Pull on a hydrogen atom with a static electric field and the electron sees a potential with a saddle on one side, beyond which it falls without limit. Helium's outer electron, far from the ion it would leave behind, sees the same thing: one net positive charge plus the field. The maps below use this one-electron potential, $V=-1/r+Fz$, in atomic units.

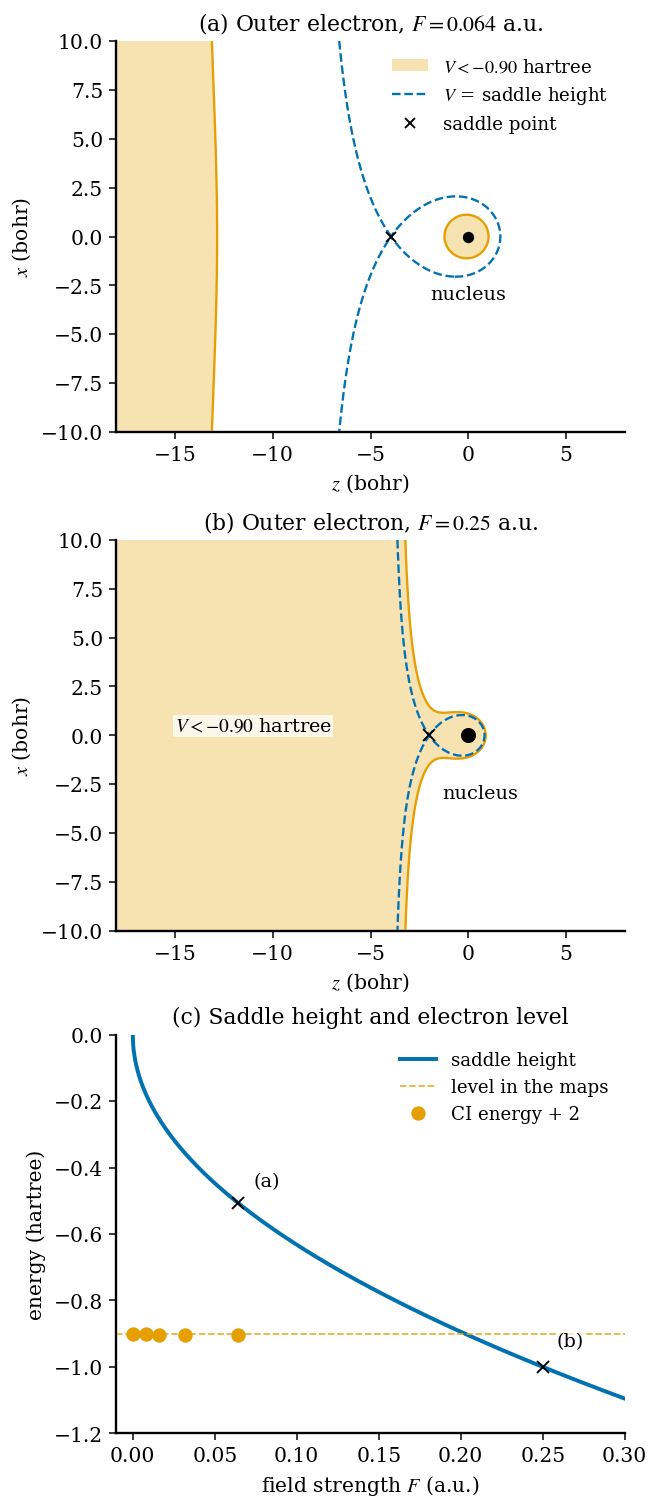

The saddle carries over unchanged; the electron's level does not. Hydrogen's ground level is $-0.5$ hartree. Draw that height across panel (c) and it meets the blue curve almost at cross (a). The blue dashed contour in panel (a) is therefore nearly hydrogen's own energy boundary, with its pocket just touching the open side. At the same field, helium's orange pocket is closed, and a wide white strip separates it from the outer orange region.

The difference is made close to the nucleus. There, helium's second electron screens the double charge only partly, so the outer electron is bound more tightly than by a single charge. Its level, taken from configuration-interaction energies relative to the remaining ion, stays near $-0.90$ hartree for all the fields calculated.

Since the saddle height is $-2\sqrt F$, the field needed to bring it down to a given level grows as the square of the binding energy. Helium's level is 1.8 times as deep as hydrogen's, so its crossing needs $1.8^2\approx3.2$ times the field. The orange dashed line in panel (c) shows where that happens, and panel (b) shows the opened neck beyond it.

Neither atom is strictly stable in the field, because the electron can tunnel. For helium in panel (a), a standard estimate gives a width of about $3\times10^{-10}$ hartree, or a lifetime near 80 ns: immense on the atomic timescale. Nor is the crossing a sharp threshold in either atom: motion sideways through the neck also costs energy, so a level at saddle height is still held back.